# Two electrons on a sphere or ring: closed-form states by two routes

## The model and the claim

Two electrons move on a $D$-sphere, the surface of radius $R$ in $(D+1)$-dimensional space. Lengths are in bohr and energies in hartree. There is no external potential and no background charge. The electrons repel along the chord $u=r_{12}$:

$$H=\hat T+\frac1u,\qquad \hat T=-\tfrac12\left(\nabla_1^2+\nabla_2^2\right),\qquad u=2R\sin\frac\theta2 .$$

Here $\nabla^2$ is the Laplacian on the sphere and $\theta$ is the angle between the two position vectors.

We seek real wavefunctions $\Psi$ that depend on $u$ alone and have finite kinetic and Coulomb energy. They are symmetric under exchange, so they belong to spin singlets. On the ring ($D=1$), $\theta$ is the difference of the two polar angles and runs from $0$ to $2\pi$. The integral $\int\Psi^2\,d\theta/u$ then diverges unless $\Psi$ vanishes at contact, so we require $\Psi=0$ at both ends and impose the Schrödinger equation between them.

A state is called *quasi-exact* if it solves $H\Psi=E\Psi$ in closed form at a special radius. We shall prove, for $D\ge2$,

$$\Psi=1+\frac{u}{D-1},\qquad 4R^2=(2D-1)(D-1),\qquad E=\frac1{D-1},\tag{1}$$

and for the ring

$$\Psi=u\left(1+\frac u2\right),\qquad 4R^2=6,\qquad E=\frac23 .\tag{2}$$

The worked case is the 4-sphere with $R=\sqrt{21}/2$. At each **Predict**, write down your answer before reading on.

## From an eigenfunction to a correlation energy

Let $D\ge2$, and suppose that a strictly positive eigenfunction $\Psi(\theta)$ has been found. Any trial function can be written as $f\Psi$, and integration by parts gives

$$\langle f\Psi|H-E|f\Psi\rangle=\tfrac12\int\Psi^2\left(|\nabla_1f|^2+|\nabla_2f|^2\right)\ge0 ,$$

where the integral runs over the positions of both electrons. Equality requires constant $f$, so $\Psi$ is the nondegenerate ground state.

> **Predict.** What are the density and the Kohn–Sham kinetic energy of this state?

Rotating both electrons together leaves $\Psi$ unchanged, and a rotation can carry any point of the sphere to any other. The density $n$ is therefore uniform. The doubly occupied Kohn–Sham orbital $\sqrt{n/2}$ is constant, so $T_s=0$.

Write $\langle\cdot\rangle_0$ for the average over two independent, uniformly placed electrons. Its weight is $\sin^{D-1}\theta\,d\theta$. With $U=\langle1/u\rangle_0$, the Hartree energy of two electrons is $E_H=2U$. The exchange energy of one doubly occupied orbital is $E_x=-E_H/2=-U$. The definition $E=T_s+E_H+E_x+E_c$ now gives

$$E_c=E-U.\tag{3}$$

Each route must supply $\Psi$, $E$ and $U$.

## Route 1: a power series in the distance

### Reduce to one variable

On a function of $\theta$, each of the two Laplacians acts as $R^{-2}[\partial_\theta^2+(D-1)\cot\theta\,\partial_\theta]$. Their contributions are equal, so

$$\hat T\Psi=-\frac1{R^2}\left[\frac{d^2\Psi}{d\theta^2}+(D-1)\cot\theta\,\frac{d\Psi}{d\theta}\right].$$

From $du/d\theta=R\cos(\theta/2)$ and $\cos\theta=1-u^2/(2R^2)$ we obtain

$$\left(\frac{du}{d\theta}\right)^2=R^2-\frac{u^2}4,\qquad \frac{d^2u}{d\theta^2}=-\frac u4,\qquad \cot\theta\,\frac{du}{d\theta}=\frac{R^2}u-\frac u2 .$$

With primes for derivatives with respect to $u$, the chain rule turns the Schrödinger equation into

$$\left(\frac{u^2}{4R^2}-1\right)\Psi''+\left[\frac{(2D-1)u}{4R^2}-\frac{D-1}u\right]\Psi'+\frac\Psi u=E\Psi.\tag{4}$$

> **Predict.** Which powers of $u$ appear when $H$ acts on $u^k$?

Three powers can appear. The repulsion gives $u^{k-1}$, and the kinetic energy gives

$$\hat Tu^k=\frac{k(k+2D-2)}{4R^2}\,u^k-k(k+D-2)\,u^{k-2}.$$

Insert $\Psi=\sum_{k\ge0}c_ku^k$ in (4) and collect the coefficient of $u^k$. With $c_{-1}=0$, the result for $k\ge-1$ is

$$(k+2)(k+D)\,c_{k+2}=c_{k+1}+\left[\frac{k(k+2D-2)}{4R^2}-E\right]c_k.\tag{5}$$

### End the series

For $D\ge2$ choose $c_0=1$. The case $k=-1$ reads $(D-1)c_1=c_0$, so $c_1=1/(D-1)$. This is the cusp condition: it cancels the Coulomb singularity against the kinetic one, whatever the values of $R$ and $E$.

> **Predict.** How many conditions make the series stop after its linear term? Is the freedom to choose $E$ enough?

Each coefficient is fixed by the previous two, so both $c_2$ and $c_3$ must vanish, and then all later ones do. The cases $k=0$ and $k=1$ are

$$2D\,c_2=c_1-E,\qquad 3(D+1)\,c_3=c_2+\left[\frac{2D-1}{4R^2}-E\right]c_1 .$$

The first condition gives $E=1/(D-1)$. The second gives $E=(2D-1)/(4R^2)$, which fixes the radius as well: $4R^2=(2D-1)(D-1)$.

It remains to check the two points where the polar coordinates are singular. At $\theta=\pi$ the chord is a smooth, even function of $\pi-\theta$, so $\Psi$ is regular. At contact, the flux of $\nabla\Psi$ through a small surrounding surface scales as $\theta^{D-1}$ and tends to zero for $D\ge2$. The Laplacian thus contains no delta function, and (1) is proved.

### The ring

> **Predict.** What does the case $k=-1$ of (5) demand when $D=1$?

It demands $c_0=0$, which is the contact condition. Choose $c_1=1$. The cases $k=0,1,2$ become

$$2c_2=1,\qquad 6c_3=c_2+\frac1{4R^2}-E,\qquad 12c_4=c_3+\left(\frac1{R^2}-E\right)c_2 .$$

Since $c_2=1/2$, the shortest polynomial is quadratic. Setting $c_3=c_4=0$ gives $E=1/2+1/(4R^2)$ and $E=1/R^2$. Hence $3/(4R^2)=1/2$, so $4R^2=6$ and $E=2/3$. This proves (2).

### The mean repulsion

With $t=u/(2R)$, the weight $\sin^{D-1}\theta\,d\theta$ is proportional to $t^{D-1}(1-t^2)^{D/2-1}dt$ on $0\le t\le1$. For $D=2$ and $D=4$ respectively,

$$U=\frac1{2R}\,\frac{\int_0^1dt}{\int_0^1t\,dt}=\frac1R,\qquad U=\frac1{2R}\,\frac{\int_0^1t^2(1-t^2)\,dt}{\int_0^1t^3(1-t^2)\,dt}=\frac4{5R}.$$

On the 2-sphere, (1) gives $R=\sqrt3/2$ and $E=1$, so (3) yields $E_c=1-2/\sqrt3$.

## Route 2: projection on orbital pairs

### Choose a basis that diagonalises the kinetic energy

Let $D\ge2$. A hyperspherical harmonic of degree $l$ is an orbital with kinetic energy $\Lambda_l/(2R^2)$, where $\Lambda_l=l(l+D-1)$. By the addition theorem, the rotationally invariant pair function $\sum_mY_{lm}^*(1)Y_{lm}(2)$ is proportional to a Gegenbauer polynomial $P_l$ in $x=\cos\theta$. Both electrons contribute to its kinetic energy:

$$\hat TP_l=\frac{\Lambda_l}{R^2}P_l .$$

The polynomials are orthogonal with weight $w=(1-x^2)^{D/2-1}$. We fix their normalisation by the Rodrigues formula

$$wP_l=(-1)^l\frac{d^l}{dx^l}(1-x^2)^{l+D/2-1}.$$

They are complete among the finite-energy functions of $\theta$, and $H$ preserves rotational invariance. The Schrödinger equation is therefore equivalent to the vanishing of all its projections on the $P_l$. Letting the Hermitian operator $\hat T$ act on $P_l$, we need

$$\int_{-1}^1\left[\left(\frac{\Lambda_l}{R^2}-E\right)\Psi+\frac\Psi u\right]P_l\,w\,dx=0,\qquad l=0,1,2,\dots\tag{6}$$

> **Predict.** For the trial form $\Psi=1+\gamma u$, which integrals does (6) require?

Since $\Psi/u=1/u+\gamma$, it requires $m_l(s)=\int_{-1}^1u^sP_l\,w\,dx$ for $s=-1,0,1$.

### Evaluate the projections

Write $u^s=(2R^2)^{s/2}(1-x)^{s/2}$, insert the Rodrigues formula and integrate by parts $l$ times. The boundary terms vanish for $s+D>0$. The derivatives give

$$\frac{d^l}{dx^l}(1-x)^{s/2}=(-s/2)_l\,(1-x)^{s/2-l},$$

where $(a)_l=a(a+1)\cdots(a+l-1)$ and $(a)_0=1$. What remains is the beta integral of $(1-x)^{(s+D)/2-1}(1+x)^{l+D/2-1}$, so

$$m_l(s)=(2R)^s\,2^{l+D-1}\,(-s/2)_l\,\frac{\Gamma\!\left(\frac{s+D}2\right)\Gamma\!\left(l+\frac D2\right)}{\Gamma\!\left(l+D+\frac s2\right)}.\tag{7}$$

The factor $(-s/2)_l$ shows that $m_l(0)=0$ for $l\ge1$, while $m_l(1)$ is nonzero for every $l$. The function $1+\gamma u$ with $\gamma\ne0$ thus contains orbital pairs of every degree $l\ge1$.

> **Predict.** Equation (6) is an infinite set of conditions on three unknowns, $\gamma$, $E$ and $R$. How must $m_l(-1)/m_l(1)$ depend on $l$ for a solution to exist?

It must be linear in $\Lambda_l$, so that it can cancel the kinetic term. Use $(1/2)_l/(-1/2)_l=1-2l$ and $\Gamma(z+1)=z\Gamma(z)$ in (7):

$$\frac{m_l(-1)}{m_l(1)}=-\frac{(2l-1)(2l+2D-1)}{4R^2(D-1)}=\frac{2D-1-4\Lambda_l}{4R^2(D-1)}.\tag{8}$$

Because $\Lambda_l\,m_l(0)=0$ for every $l$, condition (6) becomes

$$m_l(1)\left[\frac{\Lambda_l}{R^2}\left(\gamma-\frac1{D-1}\right)+\frac{2D-1}{4R^2(D-1)}-\gamma E\right]+(\gamma-E)\,m_l(0)=0 .$$

For $l\ge1$ the last term is absent, and the square bracket must vanish at infinitely many values of $\Lambda_l$. Its slope gives $\gamma=1/(D-1)$, and its constant part then gives $E=(2D-1)/(4R^2)$. The bracket now vanishes for $l=0$ too, which leaves $E=\gamma$. Together these three conditions prove (1).

### The ring

> **Predict.** Can the same basis be used for $D=1$?

It cannot: the $P_l$ do not vanish at contact, so on the ring their Coulomb energy is infinite. Put $\varphi=\theta/2$ and take instead the functions $\sin k\varphi$, $k=1,2,\dots$, which are complete on $0\le\varphi\le\pi$ and vanish at both ends. Here $\hat T=-(4R^2)^{-1}d^2/d\varphi^2$, so their kinetic energies are $k^2/(4R^2)$.

Try $\Psi=u+bu^2$ with $u=2R\sin\varphi$, so that $\Psi/u=1+bu$. Projections with even $k$ vanish by the symmetry $\varphi\to\pi-\varphi$. For odd $k$,

$$\int_0^\pi\sin k\varphi\,d\varphi=\frac2k,\qquad \int_0^\pi\sin\varphi\,\sin k\varphi\,d\varphi=\frac\pi2\delta_{k1},\qquad \int_0^\pi\sin^2\varphi\,\sin k\varphi\,d\varphi=-\frac4{k(k^2-4)}.$$

The projected Schrödinger equation is therefore

$$\pi R\left(\frac1{4R^2}-E+b\right)\delta_{k1}+\frac{2\left[k^2-4-2b\,(k^2-4R^2E)\right]}{k(k^2-4)}=0 .$$

For $k=3,5,\dots$ the square bracket must vanish, which gives $b=1/2$ and $R^2E=1$. It then vanishes for $k=1$ as well, leaving $E=1/2+1/(4R^2)$. Hence $4R^2=6$ and $E=2/3$, which proves (2).

### The mean repulsion

For $D\ge2$, the $l=0$ case of (7) already contains $U$:

$$U=\frac{m_0(-1)}{m_0(0)}=\frac1{2R}\,\frac{\Gamma\!\left(\frac{D-1}2\right)\Gamma(D)}{\Gamma\!\left(\frac D2\right)\Gamma\!\left(D-\frac12\right)}.$$

This equals $1/R$ for $D=2$ and $4/(5R)$ for $D=4$. With (1) and (3), the 2-sphere again has $E_c=1-2/\sqrt3$.

## The 4-sphere

> **Predict.** Find $\Psi$, $E$ and $E_c$ for $D=4$ and $R=\sqrt{21}/2$.

The radius satisfies $4R^2=7\cdot3$, so (1) applies. The function $\Psi=1+u/3$ is positive and is thus the ground state, with

$$E=\frac13,\qquad T_s=0,\qquad E_c=\frac13-\frac8{5\sqrt{21}} .$$

| $D$ | $R$ (bohr) | $E$ (hartree) | $U$ (hartree) | $E_c$ (hartree) |
|---|---|---|---|---|
| 2 | 0.8660 | 1 | 1.15470 | -0.15470 |
| 4 | 2.2913 | 1/3 | 0.34915 | -0.01582 |

> **Predict.** Does $T_s=0$ mean that the interacting electrons have no kinetic energy?

It does not, because $\Psi$ varies with $\theta$. With $\gamma=1/(D-1)$ and $\langle\cos^2(\theta/2)\rangle_0=1/2$, the kinetic correlation energy $T_c=\langle\hat T\rangle-T_s$ is

$$T_c=\frac{\langle(d\Psi/d\theta)^2\rangle_0}{R^2\langle\Psi^2\rangle_0}=\frac{\gamma^2}{2\left(1+2\gamma\langle u\rangle_0+2\gamma^2R^2\right)},$$

where we used $\langle u^2\rangle_0=2R^2$. At the special radius, (8) with $l=0$ gives $\langle u\rangle_0=(D-1)^2U$. On the 4-sphere, $T_c$ is then 0.0130 hartree. The remainder $E_c-T_c$, the change in the mean repulsion due to correlation, is −0.0289 hartree.

## What each route assumes

**Both routes** assume the nonrelativistic Hamiltonian with repulsion along the chord, a singlet depending on $u$ alone, and finite kinetic and Coulomb energy. Both treat $R$ as a parameter to be fixed along with $E$. The step to $E_c$ uses $D\ge2$, the positivity of $\Psi$ and the absence of an external potential.

**Route 1** assumes the polar form of the Laplacian and a terminating series in non-negative integer powers of $u$. It solves the equation point by point, so it needs a separate check at $\theta=0$ and $\theta=\pi$, but no completeness theorem. One recurrence covers both the spheres and the ring.

**Route 2** assumes the spectrum of the harmonics, the addition theorem, the Rodrigues formula, the Hermiticity of $\hat T$ and the completeness of the basis. It takes the linear or quadratic form of $\Psi$ as a trial and determines its parameters by letting $\hat T$ act on the basis functions. Formula (7) with $s=-1$ requires $D>1$, and the ring needs a basis that obeys the contact condition.

For $D\ge2$ the routes reach the same three conditions from different places:

| Condition | Route 1 | Route 2 |
|---|---|---|
| $\gamma=1/(D-1)$ | cancellation of the $1/u$ terms | slope in $\Lambda_l$ |
| $E=(2D-1)/(4R^2)$ | $c_3=0$ | part independent of $\Lambda_l$ |
| $E=\gamma$ | $c_2=0$ | projection on $l=0$ |

In both routes these conditions are necessary as well as sufficient. On the 4-sphere, a function $1+\gamma u$ is therefore an eigenfunction if and only if $\gamma=1/3$ and $R=\sqrt{21}/2$.

As the radius $R$ varies at fixed $D=4$ and $\gamma=1/3$, the local energy $H\Psi/\Psi=\gamma\,[1+(2D-1)u/(4R^2)]/(1+\gamma u)$ of $\Psi=1+\gamma u$ follows the curves plotted for three angles $\theta$ between the electrons. It rises with $\theta$ on a small sphere and falls with $\theta$ on a large one. The curves cross at $R=\sqrt{21}/2$, or 2.2913 bohr, the only radius at which the local energy is the same at every angle and $\Psi$ is an eigenfunction, with $E=1/3$ hartree.

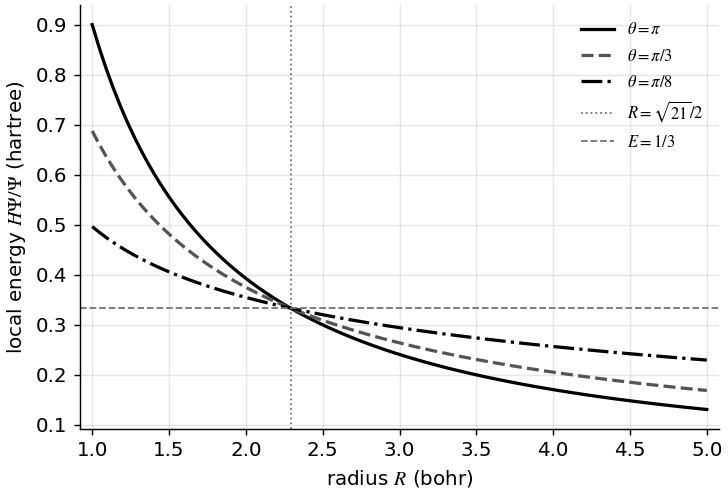

